\section*{Office hours: the ion-energy window at fixed fluence}

\textbf{Lecturer:} Take a chlorinated Si(100) face under argon ions of a single energy $E$. At the start of the ion step it carries $N_0$ chlorine atoms per unit area. No chlorine arrives during the step, and the ion fluence $F$ is fixed. A fully chlorinated patch loses $B(\sqrt E-\sqrt{E_m})$ silicon atoms per ion, and each takes $x$ chlorine atoms with it. A bare patch loses $A(\sqrt E-\sqrt{E_s})$ silicon atoms per ion. Each yield is zero below its threshold, and $E_s>E_m$.

\textbf{Student:} And a surface that is half cleared?

\textbf{Lecturer:} The premise is mixing by area. If a fraction $\theta$ of the chlorine is left, then $\theta$ of the area is chlorinated and $1-\theta$ is bare. We set two demands. At the end $\theta\le d$, with $0<d<1$, and the depth sputtered from bare silicon is at most $fh$. Here
\begin{equation}
h=\frac{N_0}{xn}
\end{equation}
is the nominal etch per cycle, the depth that the chlorine can carry away, and $n$ is the atomic density of silicon.

\textbf{Student:} The first demand I can do. With $F'$ the fluence received so far,
\begin{equation}
N_0\frac{d\theta}{dF'}=-xB\left(\sqrt E-\sqrt{E_m}\right)\theta ,
\end{equation}
so $\theta$ decays exponentially, and $\theta(F)\le d$ gives a lower edge. For the second, $F$ ions sputter a depth $A(\sqrt E-\sqrt{E_s})F/n$, which I set below $fh$. Together:
\begin{equation}
\left(\sqrt{E_m}+\frac{N_0\ln(1/d)}{xBF}\right)^2\le E\le\left(\sqrt{E_s}+\frac{fnh}{AF}\right)^2 .
\label{window}
\end{equation}
Both inequalities are required. Are we finished?

\textbf{Lecturer:} The left one is required. The right one is sufficient, not required. You charged every ion to bare silicon, but while chlorine remains, part of the fluence lands on chlorinated area. An energy inside (\ref{window}) meets both demands, and some energies above it do too. Call your two edges $E_-$ and $E_g$, with $g$ for guaranteed, and the true upper edge $E_*$.

\subsection*{Counting dimensions}

\textbf{Student:} There are too many symbols to discuss limits. Can dimensional analysis thin them out?

\textbf{Lecturer:} Since $nh=N_0/x$, the density $n$ drops out of the window and merely sets $h$. Seven dimensional quantities remain: $E$, $E_m$, $E_s$, $A$, $B$, $F$ and $N_0$. They are built from two dimensions, energy and area, so there are five dimensionless groups, besides the pure numbers $x$, $d$ and $f$.

\textbf{Student:} Eight numbers is hardly thin.

\textbf{Lecturer:} The form of the yield laws reduces them further. Energies enter as differences of square roots, and fluence enters as $xF/N_0$. With $\Delta=\sqrt{E_s}-\sqrt{E_m}$ define
\begin{equation}
s=\frac{\sqrt E-\sqrt{E_m}}{\Delta},\quad
\Phi=\frac{xB\Delta F}{N_0},\quad
q=\frac{fB}{A},\quad L=\ln\frac1d .
\end{equation}
The thresholds sit at $s=0$ and $s=1$, and $\theta(F)=e^{-s\Phi}$. To return to energies, use $E=(\sqrt{E_m}+s\Delta)^2$.

\textbf{Student:} Then the lower edge is $s_-=L/\Phi$, and my guaranteed edge is $s_g=1+q/\Phi$. What replaces the latter?

\textbf{Lecturer:} Integrate the bare area over the fluence. For $s\ge1$ the sputtered depth divided by $h$ is
\begin{equation}
\sigma=\frac AB(s-1)\int_0^\Phi\left(1-e^{-sy}\right)dy
=\frac AB(s-1)\left[\Phi-\frac{1-e^{-s\Phi}}{s}\right].
\end{equation}
Setting $\sigma=f$ defines the true edge $s_*$:
\begin{equation}
(s_*-1)\left[\Phi-\frac{1-e^{-s_*\Phi}}{s_*}\right]=q .
\label{edge}
\end{equation}
Both factors grow with $s$, and the product runs from zero at $s=1$ to infinity, so there is one root. The bracket is smaller than $\Phi$, hence $s_*>s_g$. The necessary and sufficient window is $L/\Phi\le s\le s_*$.

\subsection*{When is there a window at all?}

\textbf{Student:} The lower edge could overtake the upper one. Do I have to solve (\ref{edge}) to find out?

\textbf{Lecturer:} No. If $\Phi\ge L$, then $s_-\le1<s_*$ and the window is open. If $\Phi<L$, test the sputtering at the lower edge itself, where $s\Phi=L$ and $e^{-s\Phi}=d$. The demand becomes $(1-\Phi/L)(L-1+d)\le q$, or
\begin{equation}
\Phi\ge\Phi_o=L\left(1-\frac{q}{L-1+d}\right).
\label{open}
\end{equation}
For $q\ge L-1+d$ the right side is not positive, and the window is open at every fluence.

\textbf{Student:} My version gives $L/\Phi\le1+q/\Phi$, so $\Phi\ge L-q$.

\textbf{Lecturer:} That is stricter, because $L/(L-1+d)>1$. Between the two values a window exists that (\ref{window}) misses.

\subsection*{Large and small fluence}

\textbf{Student:} With a huge fluence, surely everything gets sputtered and the window shuts?

\textbf{Lecturer:} Check it. At large $\Phi$ and fixed $q$, drop the exponential in (\ref{edge}) and write $s_*=1+\epsilon$. Then $\epsilon[\Phi-1+O(\epsilon)]=q$, so
\begin{equation}
s_*=1+\frac q\Phi+\frac q{\Phi^2}+O(\Phi^{-3}).
\label{large}
\end{equation}
The first correction is your guaranteed edge. The second is the credit for ions that met chlorine. The window tends to the interval from $E_m$ to $E_s$, and its width is
\begin{equation}
E_*-E_-=E_s-E_m+\frac{2\Delta}{\Phi}\left(q\sqrt{E_s}-L\sqrt{E_m}\right)+O(\Phi^{-2}).
\label{width}
\end{equation}

\textbf{Student:} So the sign of the bracket decides whether more fluence narrows or widens it. And a tiny fluence?

\textbf{Lecturer:} Keep the square-root laws as premises at all energies and let $\Phi\to0$. Both edges then move to large $s$, while the product $p=s_*\Phi$ stays finite. Equation (\ref{edge}) reads $(1-\Phi/p)(p-1+e^{-p})=q$. At leading order $p=p_0$, with
\begin{equation}
p_0-1+e^{-p_0}=q,\qquad p_0=1+q+W\!\left(-e^{-1-q}\right),
\end{equation}
where $W$ is the principal branch of the Lambert function. Expanding to first order in $\Phi$ gives
\begin{equation}
s_*=\frac{p_0}{\Phi}+\frac{q}{p_0(1-e^{-p_0})}+O(\Phi).
\label{small}
\end{equation}
The lower edge is $L/\Phi$. Both energies therefore grow as $F^{-2}$, and a window survives as $\Phi\to0$ if $p_0\ge L$. Since $p-1+e^{-p}$ increases with $p$, this repeats the condition $q\ge L-1+d$.

\textbf{Student:} Do I need separate limits for $N_0$, $x$ and the thresholds?

\textbf{Lecturer:} $N_0$ and $x$ enter through $\Phi$, so large $N_0$ or small $x$ acts like small $F$. Doubling the chlorine dose and the fluence together leaves the window unchanged and doubles $h$. Raising $E_s$ at fixed $E_m$ raises $\Phi$ in proportion to $\Delta$, so (\ref{large}) applies. Bringing the thresholds together sends $\Phi$ to zero, so (\ref{small}) applies.

For the lower edge, put $a=N_0L/(xBF)$. Then
\begin{equation}
E_-=E_m+2a\sqrt{E_m}+a^2 .
\end{equation}
For $a\ll\sqrt{E_m}$ it is $E_m$ with correction $2a\sqrt{E_m}$. For $a\gg\sqrt{E_m}$ it is $a^2$ with the same correction.

\subsection*{Sputter allowance and yield slopes}

\textbf{Student:} Now $f$. If I allow no sputtering, the upper edge is $E_s$. How fast does it rise?

\textbf{Lecturer:} Linearise (\ref{edge}) about $s=1$:
\begin{equation}
s_*=1+\frac{q}{\Phi-1+e^{-\Phi}}+O(q^2)\qquad(q\to0).
\label{smallq}
\end{equation}
For a generous allowance, the exponential drops out again. Rearranging (\ref{edge}) gives $s_*=1+(1+q)/\Phi-1/(\Phi s_*)$, and $\Phi s_*$ approaches $q$ at leading order. Thus
\begin{equation}
s_*=1+\frac{1+q}{\Phi}-\frac1q+O(q^{-2})\qquad(q\to\infty).
\label{largeq}
\end{equation}
Because $A$ enters through $q=fB/A$ alone, small $A$ means (\ref{largeq}) and large $A$ means (\ref{smallq}).

\textbf{Student:} You can't treat $B$ that way. It sits in both $q$ and $\Phi$.

\textbf{Lecturer:} Right, so hold their ratio $\kappa=q/\Phi=fN_0/(xA\Delta F)$ fixed. For large $B$ the chlorine leaves early, and
\begin{equation}
s_*=1+\kappa+\frac{\kappa}{(1+\kappa)\Phi}+O(\Phi^{-2}).
\label{largeB}
\end{equation}
The guaranteed edge $1+\kappa$ is thus the limit of fast chlorine removal. For small $B$ the product $s_*\Phi$ is small. Expanding the exponential through third order turns (\ref{edge}) into $s_*^2(1-1/s_*-s_*\Phi/3)=2\kappa/\Phi$ to the order needed, and
\begin{equation}
s_*=\sqrt{\frac{2\kappa}{\Phi}}+\frac12+\frac\kappa3+O(\sqrt\Phi).
\label{smallB}
\end{equation}

\textbf{Student:} The upper edge runs off to infinity, so a weak chemical yield helps?

\textbf{Lecturer:} Compare it with the lower edge. That grows as $1/\Phi$, faster than $1/\sqrt\Phi$, so the window shuts.

\subsection*{Residual chlorine}

\textbf{Student:} What does a cleaner finish cost?

\textbf{Lecturer:} A logarithm. The scaled lower edge $s_-=L/\Phi$ is linear in $L$, and for $d\to0$ the opening condition (\ref{open}) expands to
\begin{equation}
\Phi_o=L-q-\frac qL+O(L^{-2}).
\end{equation}
Your estimate $L-q$ appears first, followed by its correction. At the other end let $\delta=1-d$ be small. Then
\begin{equation}
L=\delta+\frac{\delta^2}2+O(\delta^3),\qquad
L-1+d=\frac{\delta^2}2+O(\delta^3).
\end{equation}
At leading order the window is open at every fluence once $q\ge\delta^2/2$. The square arises because bare area starts at zero and grows linearly as chlorine leaves.

\subsection*{Where the regimes meet}

\textbf{Student:} ``Large'' and ``small'' compared with what?

\textbf{Lecturer:} For each edge in (\ref{window}), compare the two terms inside the square, and place the crossover where they are equal. For the lower edge this means $a=\sqrt{E_m}$, which gives
\begin{equation}
F_m=\frac{N_0L}{xB\sqrt{E_m}},
\end{equation}
at which $E_-=4E_m$. For the guaranteed edge, the corresponding fluence is
\begin{equation}
F_s=\frac{fN_0}{xA\sqrt{E_s}},
\end{equation}
at which $E_g=4E_s$. The lower edge crosses $E_s$ at $\Phi=L$, or
\begin{equation}
F_0=\frac{N_0L}{xB\Delta}.
\end{equation}
At larger fluence, part of the window lies below the sputter threshold.

\textbf{Student:} And for $q$ and $B$?

\textbf{Lecturer:} In (\ref{smallq}) the correction reaches one at $q=\Phi-1+e^{-\Phi}$. In (\ref{largeB}) the last term equals $\kappa$ when $(1+\kappa)\Phi=\Phi+q=1$. For $d$ I take $L=1$, which separates a small removal exponent from a large one.

\subsection*{Numbers for a model of the chlorinated face}

\textbf{Student:} Give me energies, then.

\textbf{Lecturer:} They will be the model's energies, since all its material parameters are assumed. I assume thresholds $E_m=$ 15 eV and $E_s=$ 45 eV, slopes $B=$ 0.3 eV$^{-1/2}$ and $A=$ 0.02 eV$^{-1/2}$, a chlorine load $N_0=$ 20 nm$^{-2}$, $x=$ 2, and a silicon density $n=$ 50 nm$^{-3}$. The demands are $d=$ 0.05 and $f=$ 0.05. Then $h=$ 0.20 nm, $L=$ 3.00 and $q=$ 0.750. Three fluences give these edges:

\begin{center}
\begin{tabular}{ccccc}
$F$ (nm$^{-2}$) & $\Phi$ & $E_-$ (eV) & $E_g$ (eV) & $E_*$ (eV)\\
\hline
30 & 2.55 & 51.86 & 56.87 & 61.65\\
100 & 8.51 & 23.73 & 48.42 & 48.83\\
300 & 25.5 & 17.69 & 46.12 & 46.17
\end{tabular}
\end{center}

\textbf{Student:} In the first row the lower edge is above $E_s$. Clearing the chlorine there forces me to sputter.

\textbf{Lecturer:} Yes, because that fluence is below $F_0=$ 35.2 nm$^{-2}$. The window is still open: it opens at 22.3 nm$^{-2}$ by (\ref{open}), and at 26.4 nm$^{-2}$ by the guaranteed estimate. The other crossovers are $F_m=$ 25.8 nm$^{-2}$ and $F_s=$ 3.73 nm$^{-2}$.

The plot below shows the three edges against fluence for $N_0=$ 20 nm$^{-2}$, $d=$ 0.05 and $f=$ 0.05, with the thresholds, the yield slopes and $x$ also held at the values above. As the fluence grows, the falling lower edge meets $E_*$ first, where the window opens, then $E_g$, and only later drops below $E_s$. The strip between $E_g$ and $E_*$, which the guaranteed estimate gives away, narrows with fluence.

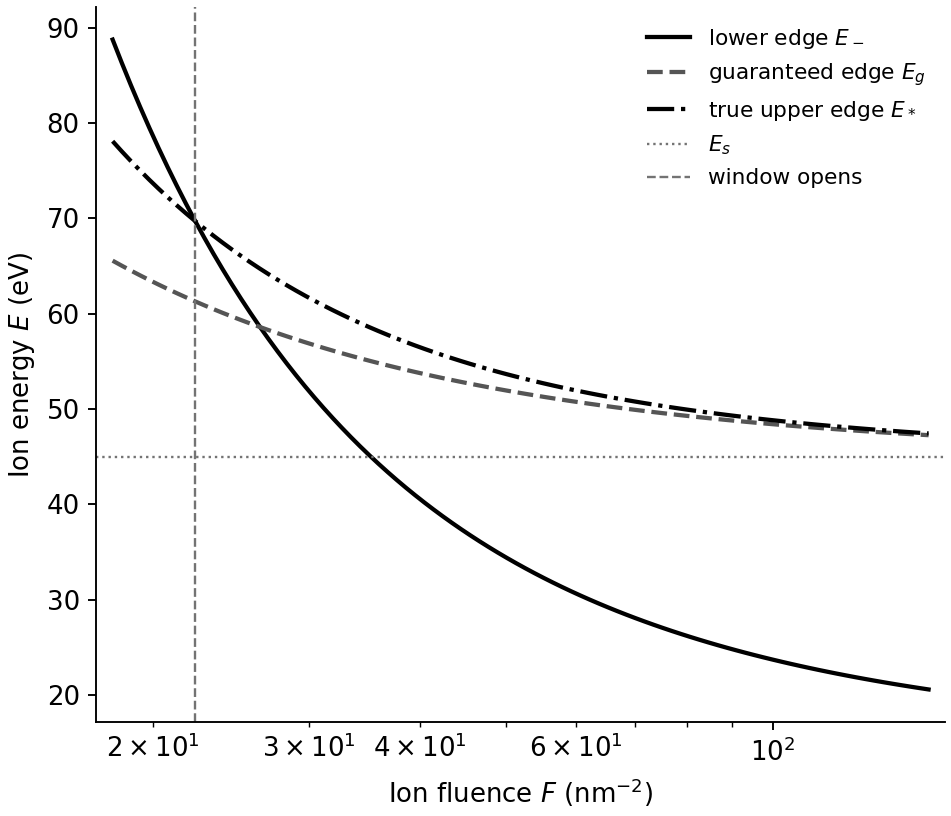

\textbf{Student:} Could I use a very small fluence and raise the energy to compensate?

\textbf{Lecturer:} Not in this model. Here $p_0=$ 1.53, which is less than $L$, so the low-fluence window is shut. At the other end, the bracket in (\ref{width}) is −6.57 eV$^{1/2}$. It is negative, so at large fluence the width rises towards $E_s-E_m=$ 30 eV.

\textbf{Student:} Then how much did my cautious upper edge cost in the second row?

\textbf{Lecturer:} It cost 0.42 eV. At $E_g$ the sputtered share is $\sigma=$ 0.0446, below the allowed 0.05. Equation (\ref{largeB}) recovers part of the difference without a root search: it puts the edge at 48.79 eV.

\textbf{Student:} So I choose $E$ between $E_-$ and $E_g$ to be safe, and solve (\ref{edge}) when I need the last bit of width.

\textbf{Lecturer:} Yes, and check $\Phi\ge\Phi_o$ first. If that fails, no energy meets both demands. You must then raise $F/N_0$, accept a larger $d$, or allow a larger $f$.